# Boltzmann statistics in the charge–voltage relation of the gate-all-around cylinder

**Student:** For an undoped cylindrical wire of radius $R$ inside a coaxial gate, the electron charge per length, $-Q$, follows from

$$V_G-V_{FB}-V=\frac{kT}{q}\left\{\ln[x(1+x)]+\ln\frac{8\varepsilon_s kT}{q^2n_iR^2}\right\}+\frac{Q}{C_{ox}},\tag{1}$$

with $x=Q/Q_0$ and $Q_0=8\pi\varepsilon_s kT/q$. Here $V_G$ is the gate voltage, $V_{FB}$ the flat-band voltage of the intrinsic body, $V$ the quasi-Fermi potential of the channel electrons and $C_{ox}$ the oxide capacitance per length. The wire has permittivity $\varepsilon_s$ and intrinsic density $n_i$, and $q$ is the positive elementary charge. You say that (1) assumes Boltzmann statistics. With no dopants in the wire, why should the electrons become degenerate at all?

**Lecturer:** Because the gate sets their density, and according to (1) $Q$ grows without bound as $V_G$ does. We can derive the relation with the statistics left open and put the Boltzmann form in at the last step. Replacing that step by Fermi–Dirac statistics then gives the correction.

## Where the assumption enters

**Student:** Then what stays fixed while you change the statistics?

**Lecturer:** The following premises. The wire is long, so the axial derivative is dropped from Poisson's equation, and $V$ is constant over a cross-section. The charge in the wire consists of electrons, with dopants and holes left out. The electrons occupy a parabolic three-dimensional band with effective density of states $N_c$, and their density is fixed by the local potential, without subbands. The gate is an equipotential. The oxide, of thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$, carries no charge in its volume or at its interfaces.

Define the potential $\psi(r)$ so that the intrinsic level lies at $E_i=-q\psi$, and let the electron quasi-Fermi level lie at $E_F=-qV$. Gauss's law in the oxide gives

$$V_G-V_{FB}=\psi(R)+\frac{Q}{C_{ox}},\qquad C_{ox}=\frac{2\pi\varepsilon_{ox}}{\ln(1+t_{ox}/R)}.\tag{2}$$

The conduction band edge is at $E_c=E_i+kT\ln(N_c/n_i)$. We take $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$, with band gap $E_g$ and valence-band effective density of states $N_v$, as the definition that fixes this reference level for either statistics. The local electron density is $n=N_cf(\eta)$, where

$$\eta=\frac{E_F-E_c}{kT}=\frac{q(\psi-V)}{kT}-\ln\frac{N_c}{n_i}.\tag{3}$$

The statistics are contained in the positive, increasing function $f$. With $\rho=r/R$ and a prime for $d/d\rho$, Poisson's equation becomes

$$(\rho\eta')'=\frac{8}{\nu}\,\rho f(\eta),\qquad \nu=\frac{8\varepsilon_s kT}{q^2N_cR^2}.\tag{4}$$

Symmetry requires $\eta'(0)=0$. At the surface Gauss's law reads $Q=2\pi\varepsilon_s(kT/q)\,\eta'(1)$, which is $\eta'(1)=4x$. Since the right side of (4) is positive, $\eta$ increases from the axis to its surface value $\eta_s$.

**Student:** Equation (4) is nonlinear, and you have not even said what $f$ is. How can you get a surface potential without solving it?

**Lecturer:** By integrating it in two ways. Write $\langle u\rangle=\int_0^1 2\rho\,u\,d\rho$ for the average of a quantity $u$ over the cross-section. Direct integration of (4) gives $4x=(4/\nu)\langle f\rangle$, so

$$\langle f\rangle=\nu x.\tag{5}$$

Next define $p(\eta)=\int_{-\infty}^{\eta}f(\tilde\eta)\,d\tilde\eta$ and multiply (4) by $\rho\eta'$. The left side becomes the derivative of $(\rho\eta')^2/2$, and the right side becomes $(8/\nu)\rho^2\,dp/d\rho$. Integration from the axis to the surface, by parts on the right, gives $8x^2=(8/\nu)\,[p(\eta_s)-\langle p\rangle]$, or

$$p(\eta_s)=\langle p\rangle+\nu x^2.\tag{6}$$

This is a pressure balance. At fixed temperature the pressure $P$ of the electron gas obeys $dP=n\,d\mu$, with $\mu=kT\eta$, so $P=N_ckT\,p$. Multiplied by $N_ckT$, the last term of (6) is $\varepsilon_sE_s^2/2$, where $E_s=Q/(2\pi R\varepsilon_s)$ is the magnitude of the surface field. The pressure at the surface therefore exceeds the mean pressure by $\varepsilon_sE_s^2/2$.

**Student:** I see neither Boltzmann statistics nor $x(1+x)$ in that.

**Lecturer:** Neither has entered yet. Now set $f=e^\eta$, so that also $p=e^\eta$. This acts at two places in (6). On the right, the ideal-gas law $p=f$ turns the unknown mean pressure into the mean density, which (5) supplies. On the left, $p(\eta_s)=e^{\eta_s}$ turns the surface pressure into a potential. Marking Boltzmann quantities with an index 0, we get

$$e^{\eta_{0s}}=\nu x+\nu x^2=\nu x(1+x)\equiv\zeta.\tag{7}$$

The term linear in $x$ is the mean pressure and the quadratic term is the field term. Take the logarithm, use (3) to obtain $\psi(R)$, and insert it in (2). The constants combine into $\nu N_c/n_i=8\varepsilon_skT/(q^2n_iR^2)$, and the result is (1).

**Student:** But $N_c$ has cancelled. Nothing in (1) tells me when the band is filling up.

**Lecturer:** The measure of filling is $\zeta$ in (7), the Boltzmann surface density in units of $N_c$. It reaches 1, which puts the quasi-Fermi level at the band edge at the surface, when

$$x=x_*=\tfrac12\left(\sqrt{1+4/\nu}-1\right).$$

Take a germanium wire with $R$ = 8 nm and 3 nm of Al$_2$O$_3$ at 300 K. For germanium we use two compiled values, the static dielectric constant 16.2 (Ioffe Institute) and the band gap 0.66 eV (Wing 2021). The remaining parameters are assumed: $N_c$ = 1.0 × 10¹⁹ cm$^{-3}$, $N_v$ = 5.0 × 10¹⁸ cm$^{-3}$, and a relative permittivity of 8 for the oxide, treated as an isotropic film. The numbers that follow belong to this model of the wire.

They are $kT/q$ = 25.9 mV, $\nu$ = 0.289 and $n_i$ = 2.02 × 10¹³ cm$^{-3}$. The charge $Q_0$ corresponds to 0.582 electrons per nanometre and drops $Q_0/C_{ox}$ = 66.7 mV across the oxide. The constant logarithm in (1) contributes 307 mV. The band edge is reached at $x_*$ = 1.43, where (1) gives $V_G-V_{FB}-V$ = 434 mV. At that gate voltage the undoped wire has, by the Boltzmann relation itself, a surface density equal to $N_c$.

## The first correction

**Student:** Then drop the assumption. What replaces the exponential?

**Lecturer:** For a parabolic band, $f=\mathcal F_{1/2}$ and $p=\mathcal F_{3/2}$, with the Fermi–Dirac integrals normalised as

$$\mathcal F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},\qquad \frac{d\mathcal F_j}{d\eta}=\mathcal F_{j-1}.$$

For $\eta<0$ the occupation factor can be expanded in powers of $e^{\eta-t}$ and integrated term by term, which gives $\mathcal F_j=\sum_{m\ge1}(-1)^{m+1}e^{m\eta}/m^{j+1}$. Through the second term,

$$f=e^\eta-a\,e^{2\eta},\qquad p=e^\eta-\frac a2\,e^{2\eta},\qquad a=2^{-3/2}.\tag{8}$$

Hence $p=f+(a/2)e^{2\eta}$: at a given density the Fermi gas has a higher pressure than the Boltzmann gas.

We compare the two statistics at the same charge. Then $x$ and the oxide voltage $Q/C_{ox}$ are unchanged, and the gate voltage shifts by

$$\Delta V=\frac{kT}{q}\,(\eta_s-\ln\zeta).\tag{9}$$

At fixed $x$ the quantity $e^\eta$ is of order $\nu$ throughout the wire, so (8) generates an expansion in $\nu$. Inserting (8) and (5) in (6) gives, through order $\nu^2$,

$$e^{\eta_s}=\zeta+\frac a2\,e^{2\eta_s}+\frac a2\left\langle e^{2\eta}\right\rangle.\tag{10}$$

The two new terms correspond to the two places where the assumption entered. The first corrects the conversion from surface pressure to potential, and the second corrects the mean pressure.

**Student:** Now you are stuck. The average in (10) needs the profile, and the profile changes with the statistics.

**Lecturer:** Both new terms are already of order $\nu^2$. The change of the profile is of relative order $\nu$, so it affects (10) at order $\nu^3$. At the order we keep, the Boltzmann profile serves, and it is

$$e^{\eta_0(\rho)}=\frac{\nu b}{(1-b\rho^2)^2},\qquad b=\frac{x}{1+x}.\tag{11}$$

To verify it, differentiate: $\rho\eta_0'=4b\rho^2/(1-b\rho^2)$. The derivative of this is $8b\rho/(1-b\rho^2)^2$, as (4) demands, and its surface value is $4b/(1-b)=4x$. With $s=\rho^2$ the average becomes

$$\left\langle e^{2\eta_0}\right\rangle=\nu^2b^2\int_0^1\frac{ds}{(1-bs)^4}=\nu^2M(x),\qquad M(x)=\frac{x\left[(1+x)^3-1\right]}{3(1+x)}.$$

Put $e^{\eta_s}=\zeta(1+\delta\eta_s)$ on the left of (10) and the Boltzmann values on the right. Then

$$\delta\eta_s=\frac a2\left(\zeta+\frac{\nu^2M}{\zeta}\right)=\frac{a\nu}{2}\left[x(1+x)+\frac{1+x}{3}-\frac{1}{3(1+x)^2}\right].$$

Collecting terms gives the first correction, to be added to the right side of (1):

$$\boxed{\;\Delta V_1=\frac{kT}{q}\,\frac{a\nu}{6}\left[(1+x)(1+3x)-\frac{1}{(1+x)^2}\right].\;}\tag{12}$$

The coefficient is $a\nu/6=(\sqrt2/3)\,\varepsilon_skT/(q^2N_cR^2)$. The bracket vanishes at $x=0$ and increases with $x$, so a given charge needs a higher gate voltage than (1) predicts.

**Student:** That seems a long way round. Inverting (8) gives $\eta=\ln f+af$. I know the surface density, $f=\zeta$, so the shift should be $a\zeta\,kT/q$. Why is that wrong?

**Lecturer:** It holds the surface density fixed, whereas the comparison holds the total charge fixed. To see the difference, rewrite (12) as

$$\Delta V_1=\frac{kT}{q}\,a\zeta\,g(x),\qquad g(x)=\frac12+\frac16\left[\frac1{1+x}+\frac1{(1+x)^2}+\frac1{(1+x)^3}\right].\tag{13}$$

The factor $g$ falls monotonically from 1 at $x=0$ toward $1/2$ at large $x$. Your estimate is recovered at small $x$, where the profile (11) is flat and the charge fixes the density everywhere. For the surface density $n_s$, equation (8) gives the first-order change

$$\frac{\delta n_s}{n_s}=\delta\eta_s-a\zeta=-a\zeta\,[1-g(x)].$$

This is negative for $x>0$. Since the total charge is the same, electrons have moved from the surface into the interior. At $x=1$ in our wire your estimate gives 5.29 mV, while (12) gives 3.42 mV. Using the mean density $\nu x$ in place of $\zeta$ errs on the other side, with 2.64 mV.

**Student:** So the redistribution matters, yet you never calculated the new profile. Can you get (12) without the pressure balance?

**Lecturer:** Yes, from the free energy. The extra term $akT\,n/N_c$ in the chemical potential corresponds to an extra free-energy density $akT\,n^2/(2N_c)$. At fixed $Q$ the Boltzmann profile minimises the unperturbed free energy, including its electrostatic part, so a small redistribution does not change that free energy in first order. The first-order change per length is therefore the extra density integrated over the old profile, $\tfrac12akTN_c\,\pi R^2\nu^2M(x)$.

Its derivative with respect to the number of electrons per length, $Q/q=\pi R^2N_c\nu x$, is the extra energy needed to add an electron, $q\,\Delta V_1$. Thus $\Delta V_1=(kT/q)(a\nu/2)\,dM/dx$. Since $3M=x(1+x)^2-x/(1+x)$, we have $3\,dM/dx=(1+x)(1+3x)-(1+x)^{-2}$, which reproduces (12).

## How large it is

**Student:** A shift at fixed charge is not what I control. I set the gate voltage. How much charge do I lose?

**Lecturer:** At fixed $V_G$ and $V$, the right side of (1) must fall by $\Delta V_1$ to make room for the new term. Its derivative with respect to $\ln x$ is $(kT/q)(1+2x)/(1+x)+xQ_0/C_{ox}$. To first order,

$$\frac{\delta Q}{Q}=-\frac{\Delta V_1}{\dfrac{kT}{q}\,\dfrac{1+2x}{1+x}+\dfrac{xQ_0}{C_{ox}}}.\tag{14}$$

In the model wire the factor in front of the bracket in (12) is 0.441 mV. Equations (1), (7), (12) and (14) give these values:

| $x$ | $V_G-V_{FB}-V$ from (1), mV | $\zeta$ | $\Delta V_1$, mV | $-\delta Q/Q$, % |
|---|---|---|---|---|
| 0.1 | 257 | 0.0318 | 0.266 | 0.763 |
| 1 | 391 | 0.579 | 3.42 | 3.24 |
| 2 | 487 | 1.74 | 9.21 | 5.22 |
| 4 | 651 | 5.79 | 28.6 | 9.14 |

For small $x$ the bracket in (12) tends to $6x$, and the correction vanishes in proportion to the charge. The limiting subthreshold slope of (1), $(kT/q)\ln10$ per decade of charge, is therefore unchanged.

**Student:** Three of your inputs were assumed. How much of that table is a product of your choices?

**Lecturer:** At a given $x$, equation (12) contains neither $n_i$ nor $C_{ox}$. The voltage shift is thus independent of the band gap, of $N_v$ and of the oxide. It is inversely proportional to $N_c$, so doubling the assumed $N_c$ halves the column for $\Delta V_1$. The oxide enters the charge loss through the denominator of (14): a larger $C_{ox}$ reduces that denominator and increases the fractional loss at the same $x$. The band gap and $N_v$ shift all entries of the gate-voltage column by a common amount.

**Student:** The coefficient in (12) also falls as $1/R^2$. Then a thick wire should have no correction.

**Lecturer:** That holds at fixed charge per length, where a thicker wire spreads the charge over more surface. Hold instead the charge per area $\sigma=Q/(2\pi R)$ fixed. Then $x=q\sigma R/(4\varepsilon_skT)$ grows in proportion to $R$, and $\nu x^2=\sigma^2/(2\varepsilon_skTN_c)$ is independent of $R$. The bracket in (12) tends to $3x^2$, so the correction approaches the planar value

$$\Delta V_{1,\text{planar}}=\frac{a\,\sigma^2}{4q\varepsilon_sN_c}.$$

By (13), the correction in the wire is larger than this by the factor $2g(x)(1+1/x)$. At $x=1$ in our wire, $\sigma/q$ is 1.16 × 10¹² cm$^{-2}$, the planar value is 1.32 mV, and the factor is 2.58.

## Bounds without the expansion

**Student:** I still object to the table. You obtained (8) from a series for $\eta<0$, and in your last two rows $\zeta$ exceeds 1. Why should I believe those rows?

**Lecturer:** The expansion does not justify them. But (5) and (6) hold for the full Fermi–Dirac functions, and they let us enclose $\Delta V$ between two bounds at any $x$.

We need one property: $p$ is a convex function of $f$. Up to a constant, $\mathcal F_{1/2}$ is the convolution of $t^{1/2}$, taken on $t>0$, with the function $1/(1+e^{-\eta})$. Both are log-concave, so by Prékopa's theorem their convolution is log-concave. Therefore $d\ln f/d\eta$ decreases with $\eta$, and its reciprocal, which is $dp/df$, increases. By (8), the curve of $p$ against $f$ starts at the origin with slope 1. Convexity then implies that $p/f$ exceeds 1 and increases with $\eta$.

This already settles the sign. The Fermi occupation is smaller than the Boltzmann one, so $p<e^\eta$, and (6) gives

$$e^{\eta_s}>p(\eta_s)=\langle p\rangle+\nu x^2>\langle f\rangle+\nu x^2=\zeta.$$

By (9), $\Delta V$ is positive for every $x>0$.

**Student:** A sign does not tell me whether the last row is right.

**Lecturer:** For a lower bound, define $\bar\eta$ by $\mathcal F_{1/2}(\bar\eta)=\nu x$, the level of a uniform gas with the same charge. Jensen's inequality for the convex function $p(f)$ says that $\langle p\rangle\ge\mathcal F_{3/2}(\bar\eta)$. Since $p$ increases with $\eta$, equation (6) yields $\eta_s\ge\eta_-$, where

$$\mathcal F_{3/2}(\eta_-)=\mathcal F_{3/2}(\bar\eta)+\nu x^2.\tag{15}$$

For an upper bound, recall that $\eta$ is largest at the surface, so $p/f$ is largest there too. Then $\langle p\rangle\le\nu x\,p(\eta_s)/f(\eta_s)$, and (6) gives $p(\eta_s)\,[1-\nu x/f(\eta_s)]\le\nu x^2$. The surface density exceeds the mean, and in that range both factors on the left are positive and increase with $\eta_s$. Hence $\eta_s\le\eta_+$, where

$$\mathcal F_{3/2}(\eta_+)\left[1-\frac{\nu x}{\mathcal F_{1/2}(\eta_+)}\right]=\nu x^2.\tag{16}$$

Each of these is an equation for a single unknown. Inserting their roots in (9) gives $\Delta V_-\le\Delta V\le\Delta V_+$:

| $x$ | $\Delta V_-$, mV | $\Delta V_+$, mV | first order $\Delta V_1$, mV |
|---|---|---|---|
| 0.1 | 0.266 | 0.277 | 0.266 |
| 1 | 3.22 | 3.85 | 3.42 |
| 2 | 8.03 | 9.62 | 9.21 |
| 4 | 21.0 | 24.5 | 28.6 |

**Student:** In the last row your first-order value lies above your own upper bound.

**Lecturer:** It does. At $x=4$, equation (12) overestimates the full Fermi–Dirac shift by between 17% and 36%, so there the bounds should replace it. In the other three rows it lies between the bounds. Its distance from them limits its error, relative to the full shift, to about 4.1% at $x$ = 0.1, 11% at $x=1$ and 15% at $x=2$.

How far does the first-order shift stay between the bounds? The plot shows $\Delta V_1$ from (12) against $x$ for our wire, with $R$ = 8 nm and $T$ = 300 K, together with the bounds at the four tabulated charges. The curve still lies between them at $x$ = 2, beyond the point $x_*$ = 1.43 where $\zeta$ reaches 1, but at $x$ = 4 it has risen above $kT/q$ while both bounds remain below that value.

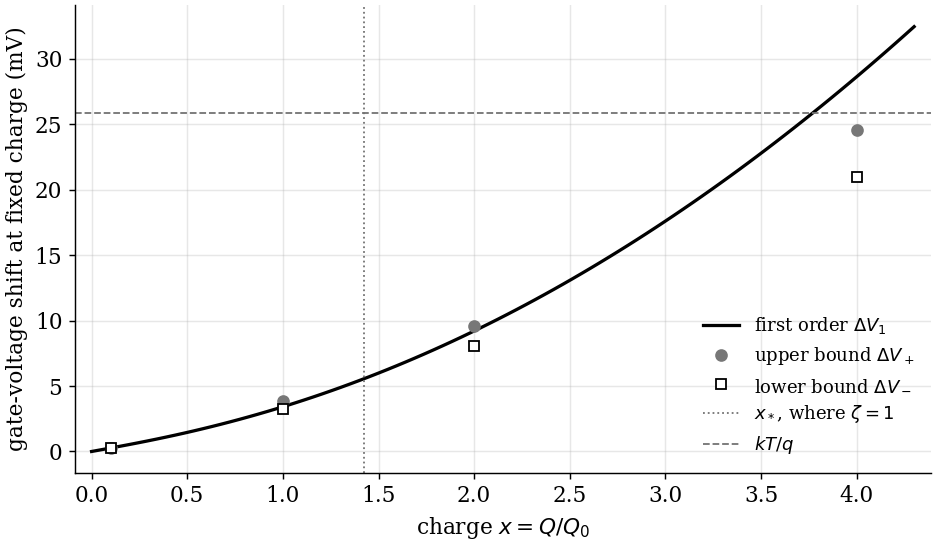

**Student:** Then under what conditions may I use each formula?

**Lecturer:** All of them rest on the long wire, the charge-free oxide, the absence of dopants and holes, and the local density of a parabolic band. Within those premises, (1) is the limit $\zeta\to0$, and (12) is the term of first order in $\zeta$ at fixed $x$. The bounds (15) and (16) hold for every $x>0$.

In the model germanium wire at $Q=Q_0$, relation (1) underestimates the gate voltage by 3.42 mV in first order, which amounts to overestimating the charge at fixed gate voltage by 3.2%. At $Q=4Q_0$ it underestimates the gate voltage by between 21.0 and 24.5 mV, which is less than $kT/q$.